# The recovery exponent and the detection window

## Premises

**Student:** Deposition stops, the islands coarsen, and their length scale grows as $L\propto t^n$. If I plot the diffracted intensity against time on logarithmic axes, is the slope $n$?

**Lecturer:** The same surface can give the slope $2n$, $n$ or zero, according to the part of reciprocal space that the detector collects. Call the collected signal $P$, count $t$ from the end of deposition, and define the recovery exponent as

$$\beta=\frac{\mathrm d\ln P}{\mathrm d\ln t}.$$

We derive it from five premises.

1. **Two levels.** The surface is a square lattice of $N\to\infty$ columns with spacing $a$. Column $j$, at $\mathbf r_j$, has height $h_j=0$ or $1$ in units of the layer spacing $d_\perp$. The coverage $\theta$ is the fraction with $h_j=1$. We write $\sigma_j=1-2h_j=\pm1$, and $\langle\cdots\rangle$ is an average over a translation-invariant ensemble.
2. **Kinematic scattering.** The top of each column scatters once, with an amplitude that is the same for all columns, at all times and across the window. The scattering vector has a fixed normal component $q_z$ and an in-plane part $\mathbf Q$, measured from the specular rod.
3. **Local conservation.** No atoms arrive or leave. The change of $\sigma$ between two times is minus the divergence of a time-integrated current, whose power spectrum stays bounded as $Q\to0$.
4. **Scaling.** At half coverage the correlation $C(\mathbf r,t)=\langle\sigma(\mathbf r')\,\sigma(\mathbf r'+\mathbf r)\rangle$ equals $f(r/L)$, with $f$ independent of time, continuous, and absolutely integrable along a line and over the plane. We use this form in the continuum limit $a/L\to0$.
5. **Growth law.** $L=L_0\,(t/t_0)^n$ with $n>0$.

## The specular spike

**Student:** Why discuss windows at all? I would point the detector at the sharp specular spike and watch it come back.

**Lecturer:** Compute its weight first. With the phase $\phi=q_zd_\perp$ between the two levels, the amplitude is

$$A(\mathbf Q)=\sum_j e^{-i\phi h_j}\,e^{-i\mathbf Q\cdot\mathbf r_j}.$$

Since $h_j=(1-\sigma_j)/2$ and $\sigma_j=\pm1$, each column carries the factor

$$e^{-i\phi h_j}=e^{-i\phi/2}\left[\cos\frac\phi2+i\sigma_j\sin\frac\phi2\right].$$

The mean of this factor is the same for all columns, so it produces a delta function at $\mathbf Q=0$ whose weight $B$ is its squared modulus. With $\langle\sigma\rangle=1-2\theta$,

$$B=\cos^2\frac\phi2+(1-2\theta)^2\sin^2\frac\phi2=1-4\theta(1-\theta)\sin^2\frac\phi2 .$$

This contains no $L$, and $\theta$ is conserved, so the spike does not recover. From now on take $\theta=1/2$ and the out-of-phase condition, $\phi$ an odd multiple of $\pi$. Then $B=0$, and the column factor is $\sigma_j$ itself.

**Student:** Then the spike is gone. Where is the intensity?

**Lecturer:** It is in the diffuse profile, which we normalise as $S=(a^2/N)\langle|A|^2\rangle$, a quantity with the dimension of an area. In the double sum for $|A|^2$ each separation $\mathbf r$ occurs $N$ times with the same average, so

$$S(\mathbf Q,t)=a^2\sum_{\mathbf r}C(\mathbf r,t)\,e^{-i\mathbf Q\cdot\mathbf r}.\tag{1}$$

By its definition $S\ge0$, and $\sigma_j^2=1$ gives $C(0,t)=1$. A detector accepting a window $W$ in the $\mathbf Q$ plane records

$$P_W(t)=\int_W\frac{\mathrm d^2Q}{(2\pi)^2}\,S(\mathbf Q,t).\tag{2}$$

## Integration over both directions

**Student:** Then I open the window wide. A surface with fewer steps must give me more signal.

**Lecturer:** Let $W$ be the whole Brillouin zone, $|Q_x|,|Q_y|\le\pi/a$. For a lattice vector $\mathbf r$, the integral of $e^{-i\mathbf Q\cdot\mathbf r}/(2\pi)^2$ over the zone is $1/a^2$ if $\mathbf r=0$ and zero otherwise. One term of (1) survives:

$$P_{\rm zone}=C(0,t)=1,\qquad \beta_{\rm zone}=0.\tag{3}$$

Each column contributes $\sigma_j^2=1$, whatever its neighbours do. Removing steps changes the interference terms between different columns, and these integrate to zero. Premises 3 to 5 were not used, so (3) holds for any rearrangement within the two levels.

## The ring

**Student:** If the total is fixed, what is left to recover?

**Lecturer:** The distribution over $\mathbf Q$ changes. In the continuum limit $a^2\sum_{\mathbf r}$ becomes $\int\mathrm d^2r$. Insert $C=f(r/L)$ in (1) and substitute $\mathbf r=L\mathbf x$, so that $\mathrm d^2r=L^2\,\mathrm d^2x$:

$$S(\mathbf Q,t)=L^2F(QL),\qquad F(u)=2\pi\int_0^\infty f(x)\,J_0(ux)\,x\,\mathrm dx.\tag{4}$$

The Bessel function $J_0$ comes from the angular integral. In the variable $\mathbf u=\mathbf QL$ the zone now fills the plane, and (3) becomes

$$\frac1{2\pi}\int_0^\infty F(u)\,u\,\mathrm du=1.\tag{5}$$

**Student:** Equation (4) gives $L^2F(0)$ at the centre. So the centre rises as $t^{2n}$ after all.

**Lecturer:** It would if $F(0)$ were nonzero, but conservation forbids that. By premise 3, for two times $t$ and $t'$,

$$\sigma(\mathbf r,t')-\sigma(\mathbf r,t)=-\nabla\cdot\mathbf J(\mathbf r).$$

Transform $\mathbf J$ with the same normalisation as $\sigma$. The amplitudes then differ by $-i\mathbf Q\cdot\mathbf J_{\mathbf Q}$, and the triangle inequality for root-mean-square values gives

$$\left|\sqrt{S(\mathbf Q,t')}-\sqrt{S(\mathbf Q,t)}\right|\le Q\sqrt{S_J(\mathbf Q)},\qquad S_J=\frac{a^2}{N}\langle|\mathbf J_{\mathbf Q}|^2\rangle .$$

Because $S_J$ is bounded, the right side vanishes as $Q\to0$. Hence $L(t')^2F(0)=L(t)^2F(0)$. The two lengths differ, so $F(0)=0$.

**Student:** A zero at the centre is not yet a ring.

**Lecturer:** The function $F$ is non-negative because $S$ is. As the transform of an integrable function it is continuous and tends to zero at large $u$, by the Riemann–Lebesgue lemma. By (5) it is not zero everywhere. It therefore takes its largest value at some $u_m>0$, and since it does not depend on direction, that maximum is a ring. Its radius and height are

$$Q_m=\frac{u_m}{L}\propto t^{-n},\qquad S_m=L^2F(u_m)\propto t^{2n}.\tag{6}$$

A pixel of fixed area $\Omega$, with sides much shorter than $1/L$, that follows this maximum records $P=\Omega S_m/(2\pi)^2$. Thus $\beta_{\rm ring}=2n$.

**Student:** How can the height grow without limit while the total stays at one?

**Lecturer:** Both the radius and the width of the ring shrink as $1/L$. The area it covers in the $\mathbf Q$ plane falls as $L^{-2}$, which cancels the $L^2$ of its height.

## Integration over one direction

**Student:** A slit should then lie in between. Where does it go?

**Lecturer:** Centre it on the specular rod, with $|Q_x|\le w$, and let it span the zone along $Q_y$. The substitution $y=Q_yL$ uses up one factor of $L$:

$$\int\frac{\mathrm dQ_y}{2\pi}\,S=L\,G(Q_xL),\qquad G(v)=\int_{-\infty}^{\infty}\frac{\mathrm dy}{2\pi}\,F\!\left(\sqrt{v^2+y^2}\right).$$

Integrating a Fourier transform over one wave-vector component sets the conjugate coordinate to zero. Therefore

$$G(v)=2\int_0^\infty f(x)\cos(vx)\,\mathrm dx,\tag{7}$$

which is finite and continuous by premise 4. The remaining integral in (2), with $v=Q_xL$ and $G$ even, is

$$P_{\rm slit}=\frac1\pi\int_0^{s}G(v)\,\mathrm dv,\qquad s=wL.\tag{8}$$

**Student:** But that slit runs through the hole in the middle. Why doesn't its leading term vanish?

**Lecturer:** It also crosses the ring twice. From the definition of $G$,

$$G(0)=\frac1\pi\int_0^\infty F(u)\,\mathrm du>0,$$

since $F$ is continuous, non-negative and not identically zero. For a narrow slit, $wL\ll1$, continuity lets us replace $G(v)$ by $G(0)$ in (8):

$$P_{\rm slit}\simeq\frac{G(0)}{\pi}\,wL\propto t^{n},\qquad\beta_{\rm slit}=n.\tag{9}$$

Equations (6), (9) and (3) combine into one rule. If the detector integrates across the whole profile in $D$ directions and is narrow in the others,

$$\boxed{\;\beta=(2-D)\,n,\qquad D=0,\ 1,\ 2.\;}$$

For $D=0$ the pixel follows the ring, and for $D=1$ the slit passes through the centre.

## Windows of finite size

**Student:** I still object. Equation (9) grows without limit, yet a slit cannot collect more than the whole zone.

**Lecturer:** The condition $wL\ll1$ ends as $L$ grows. Differentiate (8), using $\mathrm d\ln s/\mathrm d\ln t=n$, to get the exponent at any width:

$$\beta_{\rm slit}=n\,\frac{s\,G(s)}{\int_0^sG(v)\,\mathrm dv}.\tag{10}$$

To evaluate it we need a definite $f$. Assume the model form $f(x)=(1-bx)e^{-x}$, which has $f(0)=1$. Equation (4) gives $F(0)=2\pi(1-2b)$, so conservation fixes $b=1/2$.

For the transform, use the Laplace integral

$$\int_0^\infty e^{-px}J_0(ux)\,x\,\mathrm dx=\frac{p}{(p^2+u^2)^{3/2}}.$$

An extra factor $x$ in the integrand corresponds to $-\partial/\partial p$. At $p=1$,

$$F(u)=2\pi\left[\frac1{(1+u^2)^{3/2}}-\frac{2-u^2}{2(1+u^2)^{5/2}}\right]=\frac{3\pi u^2}{(1+u^2)^{5/2}}.\tag{11}$$

This is non-negative, as required. Its logarithmic derivative is $uF'/F=2-5u^2/(1+u^2)$, which vanishes at $u_m=\sqrt{2/3}$, where $F(u_m)=2\pi(3/5)^{5/2}$.

Equation (7) gives

$$G(v)=\frac{2}{1+v^2}-\frac{1-v^2}{(1+v^2)^2}=\frac{1+3v^2}{(1+v^2)^2},$$

and integrating it in (8) gives

$$P_{\rm slit}=\frac1\pi\left[2\arctan s-\frac{s}{1+s^2}\right].\tag{12}$$

For small $s$, (10) becomes $\beta_{\rm slit}=n(1+2s^2/3+\cdots)$. For large $s$, the signal tends to one and $\beta_{\rm slit}\simeq3n/(\pi s)$ tends to zero. The ring has then contracted into the slit, which integrates over both directions.

**Student:** And a round aperture that is smaller than the zone?

**Lecturer:** For a centred disc of radius $K$, put $k=KL$ and integrate (11) with the substitution $z=1+u^2$:

$$P_{\rm disc}=\frac34\int_1^{1+k^2}\frac{z-1}{z^{5/2}}\,\mathrm dz=1-\frac{2+3k^2}{2(1+k^2)^{3/2}}.\tag{13}$$

For large $k$ this is $1-3/(2k)$ to leading order. The disc shows a residual rise as the tail of the profile moves inside its rim, and it reaches the result (3) as $KL\to\infty$.

**Student:** Must the pixel really follow the ring? I could leave it where the maximum was at the start.

**Lecturer:** At fixed $Q$ the argument $u=QL$ changes too. Differentiating (4) and using (11) gives

$$\beta_{\rm fixed}=n\left(2+\frac{uF'}{F}\right)=n\,\frac{4-u^2}{1+u^2}.\tag{14}$$

This equals $2n$ at the moment when $u=u_m$. It passes through zero at $u=2$ and tends to $-n$ at large $u$. The fixed pixel of this model first brightens and then fades.

## Numerical illustration

**Student:** How far apart are these slopes for Ag(001) islands at room temperature?

**Lecturer:** Represent that surface by the column model with the profile (11), and take $n=1/4$ as given. Assume a model spacing $a$ = 0.3 nm and a length $L_0$ = 4 nm at $t_0$ = 100 s, so that $L_0/a$ = 13.3. The numbers that follow belong to this model in its continuum limit.

Choose a narrow slit with half-width 0.005 nm$^{-1}$, a wide slit with half-width 0.5 nm$^{-1}$, and a disc with radius 2 nm$^{-1}$. All three fit within the zone half-width $\pi/a$ = 10.5 nm$^{-1}$. Leave the fixed pixel at the initial ring radius. Equations (4), (6) and (11) to (13) give the table, whose last column is the mean exponent between the first and last times, $\ln(P_{\rm last}/P_{\rm first})/\ln(t_{\rm last}/t_{\rm first})$, or its counterpart for the quantity listed.

| Quantity | $t$ = 100 s | $t$ = 1600 s | $t$ = 25600 s | Mean exponent |
|---|---|---|---|---|
| $L$ (nm) | 4 | 8 | 16 | $1/4$ |
| Ring radius $Q_m$ (nm$^{-1}$) | 0.204 | 0.102 | 0.0510 | $-1/4$ |
| Ring maximum $S_m$ (nm$^2$) | 28.0 | 112 | 449 | 0.500 |
| Fixed pixel $S$ (nm$^2$) | 28.0 | 62.5 | 55.4 | 0.123 |
| Narrow slit $P$ | 0.00637 | 0.0127 | 0.0255 | 0.250 |
| Wide slit $P$ | 0.578 | 0.769 | 0.882 | 0.0763 |
| Disc $P$ | 0.815 | 0.907 | 0.953 | 0.0283 |
| Whole zone $P$ | 1 | 1 | 1 | 0 |

**Student:** So the ring maximum grows by a factor of 16, the narrow-slit signal by 4.01, and the zone integral stays where it was.

**Lecturer:** Yes. The narrow slit has $wL\le$ 0.080 throughout, and its mean exponent is within one percent of $n$. The wide slit starts at $wL$ = 2.0, outside the range of (9), and its mean exponent is less than half of $n$. The disc gives a smaller one still. A single coarsening law with $n=1/4$ thus gives $t^{1/2}$ at the moving ring maximum, $t^{1/4}$ in a narrow central slit, and a constant over the whole zone.

The rule $\beta=(2-D)\,n$ appears as the slopes $1/2$, $1/4$ and zero of these three signals when we plot each against time on logarithmic axes, divided by its value at $t_0$ = 100 s, for the model and windows of the table. The wide slit and the disc flatten as the profile contracts into them. The fixed pixel starts with the slope of the ring maximum, peaks at $t$ = 3600 s, where $QL=2$, and then fades.

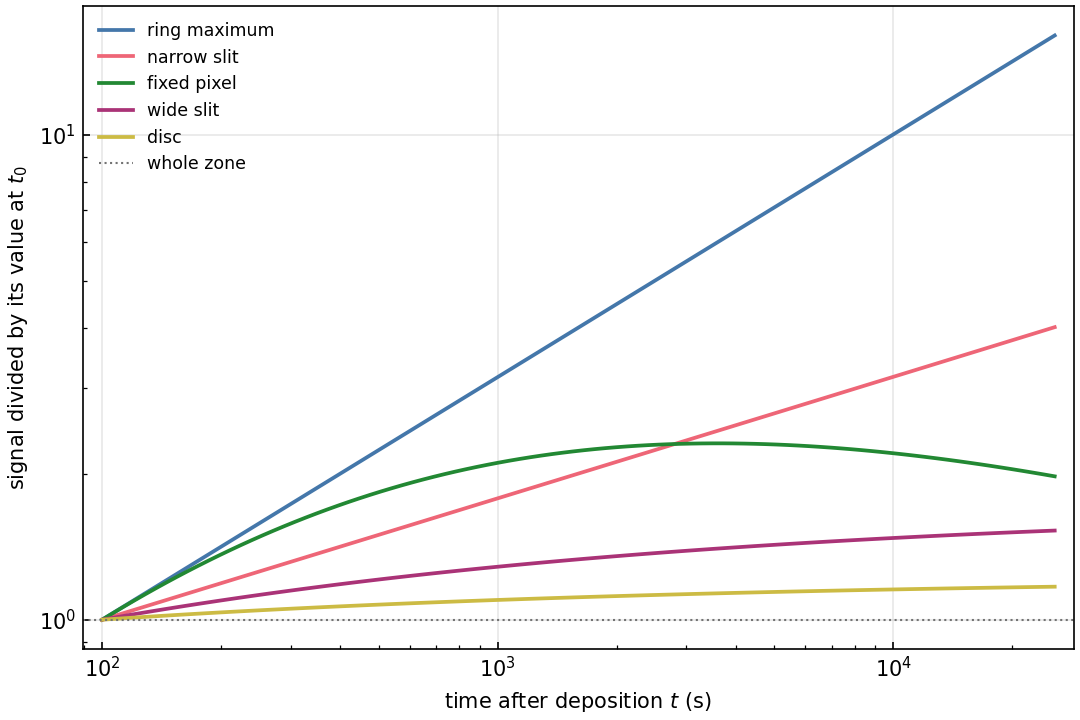

